# Width distribution of a stationary one-dimensional interface

## 1. Result and conventions

A growing interface is a ring of $N\ge 3$ columns with heights $h_1,\dots,h_N$, and column $N+1$ is column 1. Lateral positions are counted in columns. The slope between neighbours is

$$u_i=h_{i+1}-h_i,\qquad \sum_{i=1}^{N}u_i=0,$$

and the sum vanishes because the ring closes. The squared width of one snapshot is

$$w_2=\frac1N\sum_{i=1}^N (h_i-\bar h)^2,\qquad \bar h=\frac1N\sum_{i=1}^N h_i .$$

It is a random number that differs from snapshot to snapshot. Angle brackets denote the average over the stationary state. The result to be derived is that, for $N\to\infty$ at fixed $s\langle w_2\rangle$,

$$\boxed{\;\langle e^{-s w_2}\rangle=\frac{y}{\sinh y},\qquad y=\sqrt{6\,s\,\langle w_2\rangle}\;}$$

and that the relative variance of $w_2$ is

$$\frac{\langle w_2^2\rangle-\langle w_2\rangle^2}{\langle w_2\rangle^2}=\frac25 .$$

The derivation covers three stationary states on a ring: that of the Edwards-Wilkinson (EW) equation, the same Gaussian state for the Kardar-Parisi-Zhang (KPZ) equation, and that of a restricted solid-on-solid (RSOS) growth model. Material parameters enter through $\langle w_2\rangle$ and drop out of the distribution of $w_2/\langle w_2\rangle$.

## 2. The Gaussian state shared by EW and KPZ

The KPZ equation in one dimension is

$$\partial_t h=\nu\,\partial_x^2h+\frac{\lambda}{2}(\partial_xh)^2+\eta ,$$

with $\nu>0$ and white noise $\eta$ of strength $2D$. The EW equation is the case $\lambda=0$. Both are understood here as limits of the lattice equation

$$\frac{dh_i}{dt}=\nu\,(u_i-u_{i-1})+\frac{\lambda}{2}Q_i+\eta_i,\qquad Q_i=\frac{u_i^2+u_iu_{i-1}+u_{i-1}^2}{3},$$

$$\langle\eta_i(t)\eta_j(t')\rangle=2D\,\delta_{ij}\,\delta(t-t').$$

For a smooth profile both slopes in $Q_i$ approach $\partial_xh$, so $Q_i$ approaches $(\partial_xh)^2$.

**Claim.** The density

$$P\propto\exp\Big(-\frac{1}{2v}\sum_i u_i^2\Big),\qquad v=\frac{D}{\nu},$$

is stationary for every $\lambda$.

The Fokker-Planck equation reads

$$\partial_tP=\sum_i\frac{\partial}{\partial h_i}\left[-\nu(u_i-u_{i-1})P-\frac{\lambda}{2}Q_iP+D\frac{\partial P}{\partial h_i}\right].$$

The height $h_i$ enters $u_i$ with a minus sign and $u_{i-1}$ with a plus sign. Therefore

$$\frac{\partial P}{\partial h_i}=\frac{u_i-u_{i-1}}{v}\,P .$$

Since $D/v=\nu$, the first and third terms in the bracket cancel column by column. This proves the claim for EW. The KPZ term contributes

$$-\frac{\lambda}{2}P\left[\sum_i\frac{\partial Q_i}{\partial h_i}+\frac1v\sum_iQ_i(u_i-u_{i-1})\right].$$

The first sum is

$$\sum_i\frac{-(2u_i+u_{i-1})+(u_i+2u_{i-1})}{3}=\sum_i\frac{u_{i-1}-u_i}{3}=0$$

on a ring. The second is

$$\sum_iQ_i(u_i-u_{i-1})=\sum_i\frac{u_i^3-u_{i-1}^3}{3}=0 .$$

Both telescope, so $P$ is stationary for KPZ as well.

$P$ does not depend on $\bar h$, and neither do the drifts. It is therefore the stationary density of the heights relative to $\bar h$, which are the variables that determine $w_2$. In words, the slopes are independent Gaussian numbers of variance $v$, conditioned on zero sum.

## 3. The mean squared width

One formula for the mean serves both the Gaussian state and the RSOS model. Suppose that the joint distribution of the slopes is unchanged by any permutation of them, and let $v_N=\langle u_i^2\rangle$. Squaring $\sum_iu_i=0$ and averaging gives

$$Nv_N+N(N-1)\langle u_iu_j\rangle=0\quad\Rightarrow\quad\langle u_iu_j\rangle=-\frac{v_N}{N-1}\quad(i\neq j).$$

The height difference over $r$ columns is a sum of $r$ slopes, so

$$\langle(h_{i+r}-h_i)^2\rangle=rv_N-\frac{r(r-1)v_N}{N-1}=v_N\frac{r(N-r)}{N-1}.$$

The squared width can be written with pair differences, $w_2=\frac{1}{2N^2}\sum_{i,j}(h_i-h_j)^2$. With $\sum_{r=1}^{N-1}r(N-r)=N(N-1)(N+1)/6$ this yields

$$\langle w_2\rangle=\frac{v_N(N+1)}{12}.$$

For the Gaussian state, conditioning on zero sum is equivalent to subtracting the average from $N$ independent slopes. This reduces the variance to $v_N=v(1-1/N)$, and

$$\langle w_2\rangle=\frac{v(N^2-1)}{12N}.$$

## 4. The generating function on a finite ring

The quadratic form $\sum_iu_i^2$ is diagonal in real Fourier modes of the ring. Let $c_n$ be the coordinates of the heights in an orthonormal basis of such modes, with $n=0$ the uniform mode. Then

$$\sum_iu_i^2=\sum_{n=1}^{N-1}\mu_nc_n^2,\qquad \mu_n=4\sin^2\frac{\pi n}{N}.$$

The density $P$ factorises, and each $c_n$ is an independent Gaussian variable of variance $v/\mu_n$. Removing $\bar h$ removes the uniform mode, so

$$w_2=\frac1N\sum_{n=1}^{N-1}c_n^2 .$$

For a Gaussian variable of variance $\sigma^2$, $\langle e^{-kc^2}\rangle=(1+2k\sigma^2)^{-1/2}$. With $k=s/N$,

$$\langle e^{-sw_2}\rangle=\prod_{n=1}^{N-1}\left(1+\frac{2sv}{N\mu_n}\right)^{-1/2}.$$

To evaluate the product, define $\theta>0$ by

$$4\sinh^2\frac\theta2=\frac{2sv}{N}.$$

Let $z=e^\theta$ and $\omega=e^{2\pi i/N}$. Then

$$\mu_n+4\sinh^2\frac\theta2=2\cosh\theta-\omega^n-\omega^{-n}=\frac{(z-\omega^n)(z-\omega^{-n})}{z}.$$

Because $\prod_{n=0}^{N-1}(z-\omega^n)=z^N-1$,

$$\prod_{n=0}^{N-1}\left(\mu_n+4\sinh^2\frac\theta2\right)=\frac{(z^N-1)^2}{z^N}=4\sinh^2\frac{N\theta}{2}.$$

Dividing by the factor with $n=0$ gives

$$\prod_{n=1}^{N-1}\left(\mu_n+4\sinh^2\frac\theta2\right)=\frac{\sinh^2(N\theta/2)}{\sinh^2(\theta/2)}.$$

The limit $\theta\to0$ of this line is $\prod_{n=1}^{N-1}\mu_n=N^2$. The ratio of the two products, raised to the power $-1/2$, is

$$\langle e^{-sw_2}\rangle=\frac{N\sinh(\theta/2)}{\sinh(N\theta/2)} .$$

This holds for the lattice Gaussian state at every $N\ge3$.

## 5. The large-ring limit

Let $q=s\langle w_2\rangle$ be fixed while $N\to\infty$. The mean from section 3 gives $sv=12Nq/(N^2-1)$, hence

$$\sinh\frac\theta2=\sqrt{\frac{6q}{N^2-1}} .$$

The right side tends to zero, so $\theta/2$ and $\sinh(\theta/2)$ become equal to leading order. Both $N\sinh(\theta/2)$ and $N\theta/2$ tend to $\sqrt{6q}=y$. Therefore

$$\langle e^{-sw_2}\rangle\to\frac{y}{\sinh y},\qquad y=\sqrt{6s\langle w_2\rangle}.$$

By the continuity theorem for Laplace transforms, $w_2/\langle w_2\rangle$ converges in distribution to a random number $X$ with $\langle e^{-qX}\rangle=\sqrt{6q}/\sinh\sqrt{6q}$. No parameter of the growth equation is left in this law.

## 6. Variance and probabilities

Euler's product $\sinh y=y\prod_{n\ge1}\big(1+y^2/(\pi^2n^2)\big)$ turns the result into

$$\langle e^{-qX}\rangle=\prod_{n=1}^\infty\frac{1}{1+q/r_n},\qquad r_n=\frac{\pi^2n^2}{6}.$$

Each factor is the Laplace transform of an exponentially distributed number with mean $1/r_n$. Thus $X$ has the law of a sum of independent exponential numbers. An exponential number of mean $m$ has variance $m^2$, so

$$\langle X\rangle=\frac{6}{\pi^2}\sum_{n=1}^\infty\frac1{n^2}=1,\qquad \mathrm{Var}\,X=\frac{36}{\pi^4}\sum_{n=1}^\infty\frac1{n^4}=\frac{36}{\pi^4}\cdot\frac{\pi^4}{90}=\frac25 .$$

The probability of a large width follows from the same product. Keep the first $M$ exponential numbers and call their sum $X_M$. Partial fractions give

$$\prod_{n=1}^M\frac{1}{1+q/r_n}=\sum_{n=1}^M\frac{C_n}{1+q/r_n},\qquad C_n=\prod_{m\ne n}\frac{m^2}{m^2-n^2}.$$

Writing $m^2-n^2=(m-n)(m+n)$ and collecting factorials,

$$C_n=2(-1)^{n-1}\frac{(M!)^2}{(M-n)!\,(M+n)!}.$$

Inverting each term of the Laplace transform gives $\Pr(X_M>x)=\sum_{n=1}^{M}C_ne^{-r_nx}$. The factorial ratio equals $\prod_{k=1}^n\frac{M-n+k}{M+k}$. It is at most 1 and tends to 1 for fixed $n$ as $M\to\infty$. For $x>0$ the terms are bounded by $2e^{-r_nx}$, which has a finite sum, so the limit may be taken term by term. As $X_M$ increases to $X$, the probabilities converge too:

$$\Pr(X>x)=2\sum_{n=1}^\infty(-1)^{n-1}e^{-\pi^2n^2x/6},\qquad x>0 .$$

The probability density is minus its derivative,

$$p(x)=\frac{\pi^2}{3}\sum_{n=1}^\infty(-1)^{n-1}n^2e^{-\pi^2n^2x/6}.$$

The plot below shows this density in the large-ring limit, with $x=w_2/\langle w_2\rangle$ and the mean marked; no material parameter has to be fixed. The density is strongly suppressed at small widths, peaks below the mean and has a long tail towards large widths.

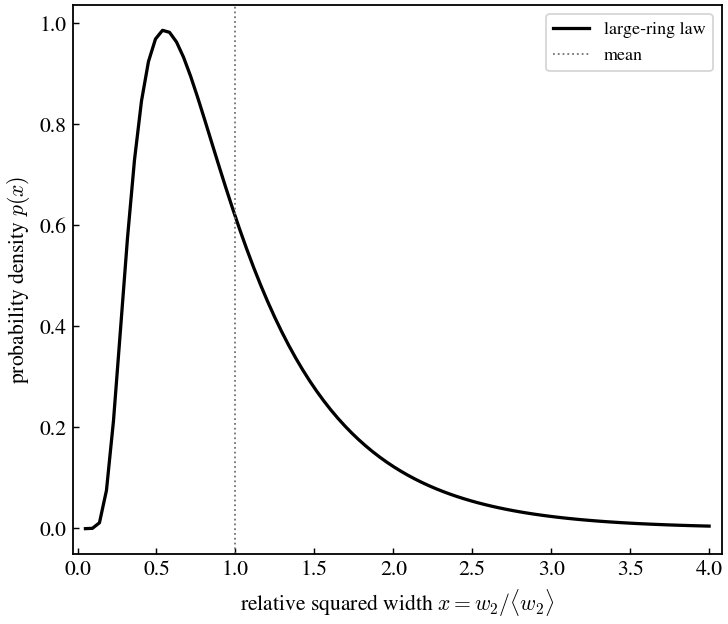

## 7. An RSOS model of a ridge

The crest of a Ge ridge is now modelled as one row of columns, closed into a ring. Heights are integers in units of a layer height $b$, and neighbours obey the restriction $u_i\in\{-1,0,1\}$. Growth proceeds by single deposition events, $h_i\to h_i+1$.

Let $l=u_{i-1}$ and $r=u_i$ be the slopes on the left and right of column $i$. Deposition changes $(l,r)$ to $(l+1,r-1)$. The assumed rates $g(l,r)$, with a common factor $\Gamma>0$, are:

| Site | $(l,r)$ | Rate $g$ |
|---|---|---|
| flat | $(0,0)$ | $\Gamma$ |
| pit of one column | $(-1,1)$ | $\Gamma$ |
| foot of a step | $(-1,0)$ or $(0,1)$ | $\Gamma/2$ |
| all other pairs | | $0$ |

**The uniform distribution is stationary.** Give every allowed slope configuration the same probability. Stationarity then requires that the total rate out of a configuration equal the total rate into it.

Deposition at column $i$ leaves the configuration at rate $g(l,r)$. A deposition that has just produced $(l,r)$ started from $(l-1,r+1)$ and had rate $g(l-1,r+1)$. Inserting the nine slope pairs into the table shows that

$$g(l,r)-g(l-1,r+1)=\frac{\Gamma}{2}(r-l).$$

For example, $(-1,1)$ gives $\Gamma-0$, $(0,0)$ gives $\Gamma-\Gamma$, and $(1,0)$ gives $0-\Gamma/2$. Summed over the ring, the right side is $\frac\Gamma2\sum_i(u_i-u_{i-1})=0$. Outgoing and incoming rates balance.

**The late-time state is unique.** A lowest column can always receive a deposit, because neither neighbour lies below it. Repeated filling of lowest columns leads from any configuration to a flat one.

From a flat surface, any target configuration can be reached after it has been shifted upward far enough. At each step, raise the lowest column that is still below its target. A neighbour that is also unfinished is at least as high. A finished neighbour is at most one layer below the column's target, so it is at least as high as the column's present height. The deposit is therefore allowed.

Every slope configuration can thus be reached from every other. A finite continuous-time Markov chain with this property converges to its single stationary distribution. At late times the slopes are independent and uniform on $\{-1,0,1\}$, conditioned on zero sum.

**The width law is the same.** An unconditioned slope has mean 0 and variance $2/3$. The invariance principle for random-walk bridges applies to independent, identically distributed steps with zero mean and finite variance $v$, conditioned on return to the start. It holds for Gaussian steps, and for integer steps whose walk is aperiodic, as it is here because the step 0 is allowed. It states that the profile $(h_{\lfloor xN\rfloor}-h_1)/\sqrt{vN}$, with $0\le x\le1$, converges in distribution to a Brownian bridge.

The ratio $w_2/(vN)$ is the spatial variance of this profile and depends continuously on it. Its limiting distribution is therefore the same for Gaussian and for RSOS slopes.

It remains to compare the means. Conditioned uniform slopes are permutation symmetric, so section 3 gives $\langle w_2\rangle=b^2v_N(N+1)/12$. Counting zero-sum configurations with a Fourier integral gives

$$v_N=\frac{\int_0^\pi2\cos\varphi\,(1+2\cos\varphi)^{N-1}d\varphi}{\int_0^\pi(1+2\cos\varphi)^{N}d\varphi}.$$

The denominator is proportional to the number of configurations. In the numerator, $2\cos\varphi$ replaces one factor because $u_1^2$ removes the choice $u_1=0$. On the interval of integration $|1+2\cos\varphi|$ has its single maximum at $\varphi=0$, so by Laplace's method $v_N\to2/3$. With $b=1$, $\langle w_2\rangle/(vN)\to1/12$ in both models. Hence $w_2/\langle w_2\rangle$ converges to the same $X$.

**The variance converges too.** Convergence in distribution carries the second moment along if a higher moment stays bounded. Since a variance is at most the mean square about any point, $w_2\le\frac1N\sum_j(h_j-h_1)^2$, and by Jensen's inequality $w_2^3\le\frac1N\sum_j(h_j-h_1)^6$.

For given numbers of up, down and level slopes, the slopes are drawn without replacement. Hoeffding's comparison theorem bounds the mean of a convex function of their sum by its value for independent draws. Here these draws are symmetric and at most 1 in magnitude. The sixth moment of a sum of $j$ of them is at most $15j^3$, so $\langle(w_2/N)^3\rangle\le15$ in units with $b=1$. For Gaussian slopes the sixth moment is at most $15v^3j^3$, and the same argument applies. The relative variance therefore tends to $2/5$ in both models.

## 8. Numerical illustration

Take a model ridge with an assumed number of $N=$ 400 columns, an assumed column width of 0.4 nm and an assumed layer height $b=$ 0.14 nm. The crest length is 160 nm. The numbers below belong to this model.

The slope variance is $v_N=$ 0.6662. The mean squared width and its square root are

$$\langle w_2\rangle=\frac{b^2v_N(N+1)}{12}=0.436\ \mathrm{nm^2},\qquad\sqrt{\langle w_2\rangle}=0.661\ \mathrm{nm}.$$

The large-$N$ law is now used for this ring. The standard deviation of $w_2$ between snapshots is $\sqrt{2/5}\,\langle w_2\rangle=$ 0.276 nm², or 63.2 percent of the mean. The series for $\Pr(X>x)$, summed to ten terms, gives:

| Threshold for $w_2$ | Probability of exceeding it |
|---|---|
| $\langle w_2\rangle/2$ | 0.805 |
| $\langle w_2\rangle$ | 0.383 |
| $2\langle w_2\rangle$ | 0.0745 |
| $3\langle w_2\rangle$ | 0.0144 |

More than half of the snapshots lie below the mean, since the probability of exceeding it is 0.383.

The same law sets the sample size for a measurement of $\langle w_2\rangle$. Averaging over $m$ statistically independent ridges gives a relative standard error $\sqrt{2/(5m)}$. A target of 5 percent requires

$$m=\frac{2}{5\,(\text{target})^2}=160$$

ridges. Layer height and ridge length have dropped out of this number.